In a Hückel model of electron transfer from gold through a benzene ring, the meta/para rate ratio is roughly $\delta^2/4\beta^2$, with neighbour coupling $\beta=-2.5$ eV. The curves test this formula for three kinds of site-energy noise. Emre and Salote disagree over which curve is which.

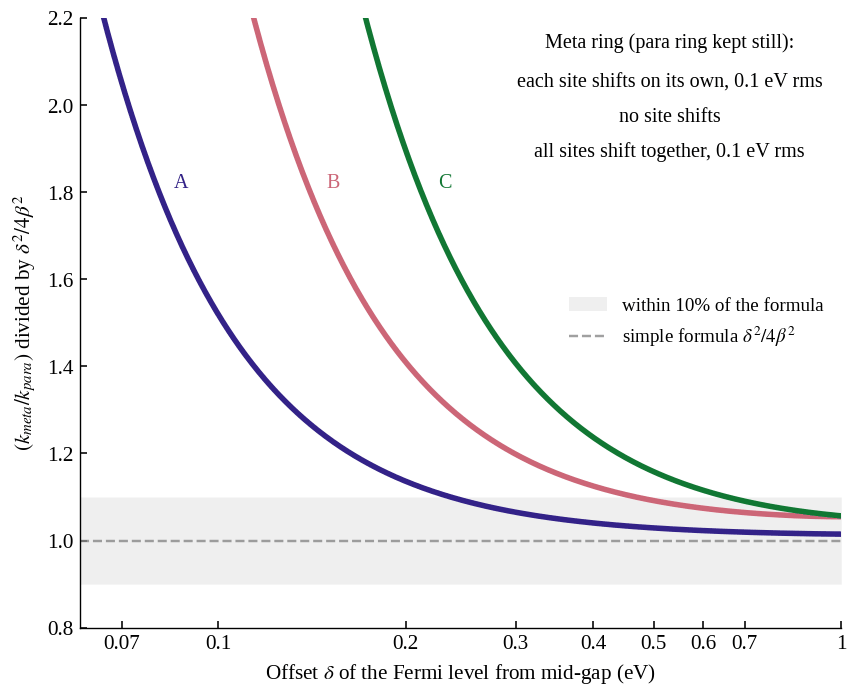

**Emre:** C must be all sites shifting together. Independent shifts partly average out, so they give B.

**Salote:** I say C is the independent case. Follow the height 2.0. There, the contribution missing from the formula is as large as the formula itself, so $\delta^2$ is roughly the missing mean-square energy. Square the offsets where C and A cross that height, and subtract.

**Emre:** About 0.03 eV². Three times $(0.1\ \text{eV})^2$.

**Salote:** One share for each atom on the sublattice without contacts. Near mid-gap each opens its own leak, and independent leaks add in the mean square. A common shift only jiggles $\delta$, so it counts once. That's B.

**Emre:** Then C sets my limit. With independent shifts, the formula is good to 10% from about 0.65 eV up to the plot's edge at 1 eV.

**Salote:** And if the sites move together, you can start where B enters the grey band. A still ring lets you start near 0.25 eV.